# Hanle curve of a diffusive spin channel

A current injected from a ferromagnetic contact into a nonmagnetic channel builds up a spin imbalance, which diffuses, relaxes and precesses in a magnetic field. A second ferromagnetic contact at a distance $d$ converts the imbalance into a voltage. The Hanle curve is this voltage per unit injected current as a function of the field $B$. For weakly coupled parallel contacts and a perpendicular field it is

$$R(B)=\frac{P^2\rho_N L_N}{2A}\,\mathrm{Re}\left\{\frac{e^{-(d/L_N)\,q}}{q}\right\},\qquad q=\sqrt{1+i\omega\tau_s}.$$

Here $P$ is the contact polarisation and $\omega$ the Larmor frequency. The channel has resistivity $\rho_N$, cross-section $A$, spin lifetime $\tau_s$ and spin diffusion length $L_N$. The root is the one with positive real part.

## 1. Premises and conventions

The electron charge is $-e$ with $e>0$. Currents are conventional currents, and "spin" means spin angular momentum, which is opposite to the electron's magnetic moment.

1. **Geometry.** The channel is uniform and extends along $x$ to infinity in both directions. All quantities are constant over its cross-section. The injector (contact 1) at $x_1=0$ and the detector (contact 2) at $x_2=d>0$ are treated as points on the $x$ axis.
2. **Circuit.** A steady current $I$ enters through the injector and leaves at $x\to-\infty$. A voltmeter that draws no current reads $V_{\rm nl}$, the voltage of the detector minus that of the channel at $x\to+\infty$. The nonlocal resistance is $R=V_{\rm nl}/I$.
3. **Channel.** The carriers are electrons that move diffusively and are in local equilibrium apart from their spin imbalance. The conductivity $\sigma=1/\rho_N$ is shared equally by the two spin directions. Every component of the excess spin relaxes at the rate $1/\tau_s$, and the channel does not convert charge currents into spin currents or the reverse.
4. **Field.** The uniform field $\mathbf B=B\hat{\mathbf z}$ makes the spins precess with an isotropic $g$ factor. The model leaves out the orbital effect of the field and the equilibrium spin polarisation that it induces.
5. **Contacts.** Both are ohmic tunnel contacts with conductances $G_+$ and $G_-$ for spin along $+\hat{\mathbf y}$ and $-\hat{\mathbf y}$. Neither these conductances nor the axis depends on $B$. Each ferromagnet has one electrochemical potential for both spins. A contact absorbs spin perpendicular to $\hat{\mathbf y}$ with the conductance $G=G_++G_-$ and exerts no exchange field on the channel.
6. **Linear response.** All equations are taken to first order in $I$.
7. **Weak coupling.** The Hanle formula is the limit $G\rho_NL_N/A\to0$. Section 8 bounds the error at finite coupling.

## 2. Spin voltage and spin current

Describe the spin imbalance by a vector $\boldsymbol\mu_s$, defined so that electrons with spin parallel and antiparallel to any unit vector $\hat{\mathbf m}$ have the electrochemical potentials

$$\mu_\pm=\mu\pm\hat{\mathbf m}\cdot\boldsymbol\mu_s .$$

Let $n(\mu)$ be the equilibrium electron density of both spins together at fixed electrostatic potential, and let $\chi=\partial n/\partial\mu$. Each spin direction holds the density $n_\pm=\tfrac12 n(\mu_\pm)$. To first order the difference is $n_+-n_-=\chi\,\hat{\mathbf m}\cdot\boldsymbol\mu_s$. This holds for every $\hat{\mathbf m}$, so the excess spin density, counted in units of $\hbar/2$, is

$$\mathbf s=\chi\,\boldsymbol\mu_s .$$

Each spin direction has the conductivity $\sigma/2$, and Ohm's law gives its particle flux density as

$$j_\pm=-\frac{\sigma}{2e^2}\,\partial_x\mu_\pm .$$

Introduce the voltage $V=-\mu/e$ and the **spin voltage** $\mathbf u=-\boldsymbol\mu_s/e$. Multiplying the sum and the difference of $j_+$ and $j_-$ by $-eA$ gives the charge current and the spin current, both in amperes:

$$I_c=-\sigma A\,\partial_xV,\qquad \mathbf I_s=-\sigma A\,\partial_x\mathbf u. \tag{1}$$

The imbalance also changes the two partial conductivities, by amounts proportional to $\mathbf u$. In the spin current this change multiplies $\partial_xV$ and describes drift of the spin in the electric field. Both factors are of first order in $I$, so premise 6 removes the drift term, including on the side $x<0$ where the charge current flows.

## 3. Precession and the spin balance

The Zeeman Hamiltonian of an electron with spin operator $\mathbf S$ is

$$H=\omega S_z,\qquad \omega=\frac{g\mu_BB}{\hbar},$$

where $\mu_B$ is the Bohr magneton and $\omega$ carries the sign of $B$. The Heisenberg equation $\dot{\mathbf S}=(i/\hbar)[H,\mathbf S]$, with $[S_z,S_x]=i\hbar S_y$ and $[S_z,S_y]=-i\hbar S_x$, gives

$$\dot S_x=-\omega S_y,\qquad \dot S_y=\omega S_x,\qquad \dot S_z=0 .$$

These equations are linear, so the spin density obeys them too: precession contributes $\omega\,\hat{\mathbf z}\times\mathbf s$ to $\partial_t\mathbf s$.

In the units of (1), the spin stored per unit length is $-eA\,\mathbf s=e^2\chi A\,\mathbf u$. It changes through the divergence of the spin current, precession, relaxation, and the spin currents $\mathbf J_k$ that enter through the contacts:

$$e^2\chi A\,\partial_t\mathbf u=-\partial_x\mathbf I_s+e^2\chi A\left(\omega\,\hat{\mathbf z}\times\mathbf u-\frac{\mathbf u}{\tau_s}\right)+\sum_{k=1}^{2}\mathbf J_k\,\delta(x-x_k).$$

Insert (1) and divide by $e^2\chi A$. The coefficient of $\partial_x^2\mathbf u$ is the diffusion constant, and it fixes the spin diffusion length:

$$D=\frac{\sigma}{e^2\chi},\qquad L_N=\sqrt{D\tau_s}. \tag{2}$$

The first of these is the Einstein relation. No form of $n(\mu)$ has been assumed, so it covers a metal as well as a semiconductor of any degeneracy. The balance becomes

$$\partial_t\mathbf u=D\,\partial_x^2\mathbf u+\omega\,\hat{\mathbf z}\times\mathbf u-\frac{\mathbf u}{\tau_s}+\frac{\rho_ND}{A}\sum_k\mathbf J_k\,\delta(x-x_k). \tag{3}$$

## 4. What the contacts inject and detect

Let $V_F$ be the voltage of a ferromagnet. In the channel beneath it, spins along $\pm\hat{\mathbf y}$ are at the voltages $V\pm u_y$. By premise 5 the two currents into the channel are

$$I_\pm=G_\pm\,(V_F-V\mp u_y).$$

Define the polarisation $P=(G_+-G_-)/G$, so that $|P|\le1$. The sum and the difference of $I_\pm$ are the charge current $I_k$ and the spin current $J_{k,y}$ of contact $k$:

$$I_k=G\,(V_F-V)-PG\,u_y,\qquad J_{k,y}=PG\,(V_F-V)-G\,u_y. \tag{4}$$

The first equation gives $G(V_F-V)=I_k+PGu_y$. Substituting this into the second, and adding the transverse components from premise 5, we obtain

$$J_{k,y}=PI_k-(1-P^2)\,G\,u_y,\qquad J_{k,x}=-G\,u_x,\qquad J_{k,z}=-G\,u_z, \tag{5}$$

with $\mathbf u$ taken at $x_k$. The term $PI_k$ is the injected spin current. The terms proportional to $G$ are the backflow of spin from the channel into the contact.

The injector carries $I_1=I$. The detector carries $I_2=0$, for which (4) gives $V_F-V(d)=Pu_y(d)$. No charge current flows anywhere at $x>0$, so by (1) $V$ is constant there and $V(d)=V(+\infty)$. The voltmeter therefore reads

$$V_{\rm nl}=P\,u_y(d). \tag{6}$$

## 5. Steady solution

The $z$ component of (3) is decoupled from the others and has loss terms but no source, so $u_z=0$ in the steady state. Away from the contacts the other two components obey

$$D\,u_y''+\omega u_x-\frac{u_y}{\tau_s}=0,\qquad D\,u_x''-\omega u_y-\frac{u_x}{\tau_s}=0,$$

where a prime denotes $\partial_x$. Combine them by defining

$$\psi=u_y+iu_x,\qquad K_k=J_{k,y}+iJ_{k,x}.$$

The precession terms add up to $\omega u_x-i\omega u_y=-i\omega\psi$. Dividing the steady form of (3) by $D$ then leaves one complex equation:

$$\psi''-\frac{q^2}{L_N^2}\,\psi=-\frac{\rho_N}{A}\sum_kK_k\,\delta(x-x_k),\qquad q^2=1+i\omega\tau_s. \tag{7}$$

Since $\mathrm{Re}\,q^2=1$, the number $q^2$ never lies on the negative real axis, and there is one root with $\mathrm{Re}\,q>0$. We take that root.

Consider first a single source $K$ at $x=0$. On either side of it the solutions are $e^{\pm qx/L_N}$. Boundedness selects the decaying one on each side. The function $\psi$ is continuous at the source, because a step would put a derivative of the delta function into (7). Hence

$$\psi=C\,e^{-q|x|/L_N}.$$

Integrating (7) across the source gives the jump of the slope:

$$\psi'(0^+)-\psi'(0^-)=-\frac{2qC}{L_N}=-\frac{\rho_NK}{A},\qquad\text{so}\qquad C=\frac{\rho_NL_N}{2A}\,\frac{K}{q}.$$

The factor $1/2$ arises because the injected spin current divides equally between the two halves of the channel. Define the spin resistance of the channel and a dimensionless profile,

$$R_N=\frac{\rho_NL_N}{A},\qquad f(\xi)=\frac{e^{-q|\xi|}}{q}.$$

Equation (7) is linear, so the contributions of the two contacts add:

$$\psi(x)=\frac{R_N}{2}\left[K_1\,f\!\left(\frac{x}{L_N}\right)+K_2\,f\!\left(\frac{x-d}{L_N}\right)\right]. \tag{8}$$

For given sources this is the unique bounded solution. The difference of two solutions is a combination of $e^{\pm qx/L_N}$ on the whole line, which is unbounded unless it vanishes.

## 6. The closed Hanle curve

By (8), the spin voltage is of order $R_NPI$. The backflow terms in (5) are therefore of order $\varepsilon PI$, where

$$\varepsilon=GR_N$$

is the coupling parameter. In the limit $\varepsilon\to0$ of premise 7 the sources reduce to $K_1=PI$ and $K_2=0$, and (8) gives $\psi(d)=\tfrac12R_NPI\,f(d/L_N)$. Inserting $u_y=\mathrm{Re}\,\psi$ into (6) and dividing by $I$ yields the result:

$$\boxed{R(B)=\frac{P^2\rho_NL_N}{2A}\,\mathrm{Re}\left\{\frac{e^{-(d/L_N)\,q}}{q}\right\},\qquad q=\sqrt{1+i\omega\tau_s}} \tag{9}$$

One factor $P$ comes from injection and the other from detection. Reversing the detector's magnetisation exchanges its $G_+$ and $G_-$ and changes the sign of (6). Antiparallel contacts thus give $-R(B)$, and the difference between the parallel and antiparallel curves is $2R(B)$.

### Real form

Use the abbreviations

$$R_0=\tfrac12P^2R_N,\qquad \ell=\frac{d}{L_N},\qquad \beta=\omega\tau_s=\frac{B}{B_s},\qquad B_s=\frac{\hbar}{g\mu_B\tau_s}.$$

Write $q=a+ib$. The real and imaginary parts of $q^2=1+i\beta$ are $a^2-b^2=1$ and $2ab=\beta$, and its modulus is $a^2+b^2=\sqrt{1+\beta^2}$. Solving these gives

$$a=\sqrt{\frac{1+\sqrt{1+\beta^2}}{2}},\qquad b=\frac{\beta}{2a}.$$

In polar form $|q|=(1+\beta^2)^{1/4}$ and $\arg q=\tfrac12\arctan\beta$, so (9) becomes

$$R=R_0\,\frac{e^{-\ell a}}{(1+\beta^2)^{1/4}}\,\cos\varphi,\qquad \varphi=\ell b+\tfrac12\arctan\beta. \tag{10}$$

### Consequences

**Zero field.** At $\beta=0$ we have $q=1$ and $R(0)=R_0e^{-\ell}$. The normalised curve $R(B)/R(0)$ is a function of the two numbers $\beta$ and $\ell$.

**Symmetry and decay length.** Under $B\to-B$, $a$ is unchanged and $\varphi$ changes sign, so $R$ is even in $B$. Since $a>1$ for $B\ne0$, the field shortens the decay length of $|\psi|$ from $L_N$ to $L_N/a$.

**Zeros.** For $\beta>0$ both $b=\sqrt{a^2-1}$ and $\arctan\beta$ increase with $\beta$, and $b$ grows without bound. For $d>0$ the phase therefore passes once through each of the values

$$\varphi=\frac{\pi}{2}+m\pi,\qquad m=0,1,2,\dots \tag{11}$$

and $R$ changes sign at each. Between zero field and the first zero, the prefactor and the cosine in (10) both decrease, so the central peak falls monotonically.

**Area.** From $dq/d\beta=i/(2q)$ follows $e^{-\ell q}/q=(2i/\ell)\,d(e^{-\ell q})/d\beta$. Integrating and taking the real part gives

$$\int_0^{\beta}R\,d\beta'=\frac{2R_0}{\ell}\,e^{-\ell a}\sin(\ell b).$$

The right side tends to zero as $\beta\to\infty$. For $d>0$ the positive and negative lobes of the function (9) thus have equal total areas.

**Vanishing separation.** For $\ell\to0$ at fixed field, (9) reduces to $R_0\,\mathrm{Re}(1/q)=R_0\,a/\sqrt{1+\beta^2}$. This curve is positive at every field and approaches $R_0/\sqrt{2|\beta|}$ for large $|\beta|$.

## 7. The same curve as a sum over transit times

Without backflow, the time-dependent equation (3) reads $\partial_t\psi=D\psi''-(1/\tau_s+i\omega)\psi$ away from the source. The substitution $\psi=e^{-t/\tau_s-i\omega t}\phi$ turns it into the diffusion equation for $\phi$. The spin injected during an interval $dt$ therefore contributes, a time $t$ later,

$$d\psi=\frac{\rho_ND}{A}\,PI\,dt\;\frac{e^{-x^2/4Dt}}{\sqrt{4\pi Dt}}\;e^{-t/\tau_s}\,e^{-i\omega t}.$$

Summing over all earlier injection times gives a bounded steady solution of (7). By the uniqueness shown in section 5 it coincides with the solution found there. With (6), an equivalent form of (9) is

$$R(B)=\frac{P^2\rho_ND}{A}\int_0^\infty\frac{e^{-d^2/4Dt}}{\sqrt{4\pi Dt}}\;e^{-t/\tau_s}\cos(\omega t)\,dt. \tag{12}$$

The factor multiplying the cosine is positive. Normalised to unit area, it is the distribution of the time $t$ that the detected spins have spent in the channel, and

$$\frac{R(B)}{R(0)}=\langle\cos\omega t\rangle .$$

It follows that $|R(B)|\le R(0)$.

The moments of this distribution come from the closed form. Put $p=1+i\omega\tau_s$ and $F(p)=e^{-\ell\sqrt p}/\sqrt p$. The complex version of (12) states that $\langle e^{-(p-1)t/\tau_s}\rangle=F(p)/F(1)$. Differentiating once and twice at $p=1$ gives

$$\langle t\rangle=\frac{\tau_s}{2}\,(1+\ell),\qquad \langle t^2\rangle=\frac{\tau_s^2}{4}\,(\ell^2+3\ell+3). \tag{13}$$

Expanding the cosine then yields the top of the peak:

$$\frac{R(B)}{R(0)}=1-\frac{\ell^2+3\ell+3}{8}\,\beta^2+O(\beta^4).$$

At fixed $\tau_s$ and $L_N$, a larger separation increases the mean transit time and the magnitude of the curvature of the normalised peak.

## 8. Error at finite coupling

Keep the backflow in (5) and write $K_1=PI+r_1$ and $K_2=r_2$, with

$$r_k=-G\left[(1-P^2)\,u_y+iu_x\right]_{x=x_k}.$$

Because $0\le1-P^2\le1$, we have $|r_k|\le G|\psi(x_k)|$. Because $a\ge1$ and $|q|\ge1$, the profile obeys $|f(\xi)|\le e^{-|\xi|}$ at every field.

Let $M$ be the larger of $|\psi(0)|$ and $e^{\ell}|\psi(d)|$, and let $M_0=|PI|R_N/2$. The triangle inequality applied to (8) at the two contacts gives

$$|\psi(0)|\le M_0+\frac{\varepsilon}{2}\left(1+e^{-2\ell}\right)M,\qquad e^{\ell}|\psi(d)|\le M_0+\varepsilon M .$$

Both right sides are at most $M_0+\varepsilon M$, so $M\le M_0/(1-\varepsilon)$ for $\varepsilon<1$. In (8), each of $r_1$ and $r_2$ contributes at most $\tfrac12\varepsilon Me^{-\ell}$ to $|\psi(d)|$. Multiplying their sum by $|P/I|$, as (6) requires, bounds the difference between the resistance $R_\varepsilon$ at finite coupling and the limit (9):

$$|R_\varepsilon(B)-R(B)|\le\frac{\varepsilon}{1-\varepsilon}\,R(0). \tag{14}$$

Within premises 1 to 6, this bound holds at every field and separation. Weak coupling thus means that the contact resistance $1/G$ is large compared with $R_N$.

## 9. Numerical illustration: a model n-type Si channel

Take a channel at $T=$ 300 K, with thickness 50 nm and width 10 µm. The contacts are $d=$ 1.5 µm apart and the current is $I=$ 1 µA. The n-type silicon is represented by a parabolic conduction band with a mobility that does not depend on density. All parameters in the following table are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Electron density $n$ | 10¹⁹ cm⁻³ |
| Effective density of states $N_c$ | 3 × 10¹⁹ cm⁻³ |
| Mobility $\mu_{\rm d}$ | 100 cm²/(V s) |
| Spin lifetime $\tau_s$ | 2 ns |
| $g$ factor | 2 |
| Contact polarisation $P$ | 0.1 |
| Contact resistance $1/G$ | 10000 Ω |

**Transport parameters.** For a parabolic band $n=N_c\mathcal F_{1/2}(\eta)$, where $\eta$ is the height of the Fermi level above the band edge in units of $k_BT$ and

$$\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{y^j\,dy}{1+e^{y-\eta}} .$$

The assumed density corresponds to $\eta=$ −0.981. Since $d\mathcal F_{1/2}/d\eta=\mathcal F_{-1/2}$, we have $\chi=N_c\mathcal F_{-1/2}/k_BT$. With $\sigma=en\mu_{\rm d}$, equation (2) becomes

$$D=\frac{\mu_{\rm d}k_BT}{e}\,\frac{\mathcal F_{1/2}(\eta)}{\mathcal F_{-1/2}(\eta)} .$$

This gives $D=$ 2.89 cm²/s, $L_N=$ 760 nm and $\ell=$ 1.97. The resistivity is $\rho_N=$ 0.00624 Ω cm and the spin resistance is $R_N=$ 94.9 Ω.

**The curve.** The amplitude is $R_0=$ 0.474 Ω and the field scale is $B_s=$ 2.84 mT. Equation (9) gives the following values.

| $\beta$ | $B$ (mT) | $R$ (mΩ) | $R/R(0)$ |
|---|---|---|---|
| 0 | 0 | 65.9 | 1 |
| 1/2 | 1.42 | 44.6 | 0.676 |
| 1 | 2.84 | 12.6 | 0.191 |
| 2 | 5.69 | −13.1 | −0.199 |
| 4 | 11.4 | −9.92 | −0.151 |
| 8 | 22.7 | −0.690 | −0.0105 |

At zero field the detector reads 65.9 nV, and by (13) the mean transit time is 2.97 ns. The signal falls to half its height at 1.90 mT and, by (11), first crosses zero at 3.68 mT. The negative lobe that follows reaches −14.7 mΩ at 7.10 mT.

Compared with this curve for $d=$ 1.5 µm, the curve for $d=$ 3.0 µm has a narrower central peak and, relative to that peak, deeper negative lobes, while the limit $d\to0$ is broader and stays positive at every field. The figure shows all three as $R(B)/R(0)$ from (9), with $\tau_s=$ 2 ns and $L_N=$ 760 nm held fixed. A larger separation lengthens the mean transit time (13), so a weaker field suffices to turn the detected spins and reverse the signal.

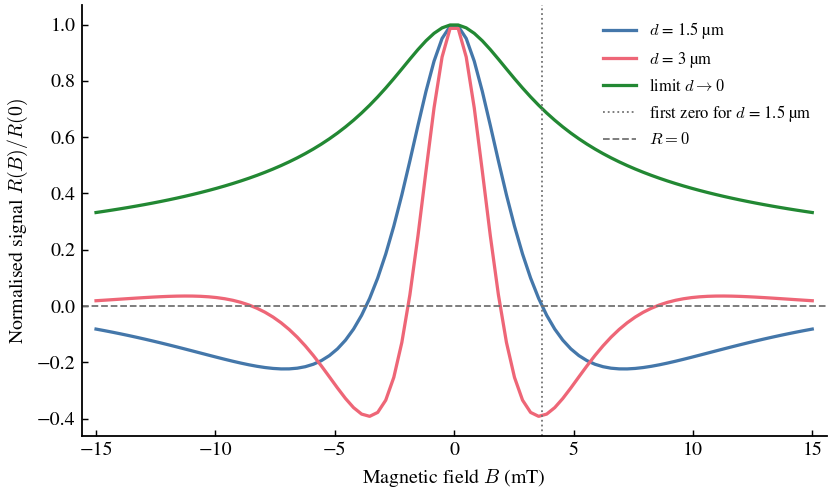

**Size of the expansion parameters.** The spin voltage is at most $M_0$, and $eM_0/k_BT=$ 1.8 × 10⁻⁴. On the current-carrying side the electrons drift at the speed $v=I/(enA)$. Evaluated on the solution (8), the dropped drift term $v\psi'$ has a modulus of at most $vL_N/D=$ 0.0033 times that of the diffusion term $D\psi''$.

The coupling parameter is $\varepsilon=$ 0.00949, so (14) limits the error of the whole curve to 0.958 % of $R(0)$. Evaluating (8) at both contacts with the backflow retained gives four real linear equations for $u_x$ and $u_y$ at $x=0$ and $x=d$. Their solution at zero field is $R_\varepsilon(0)=$ 65.3 mΩ, which lies 0.932 % below the closed Hanle value and within that bound.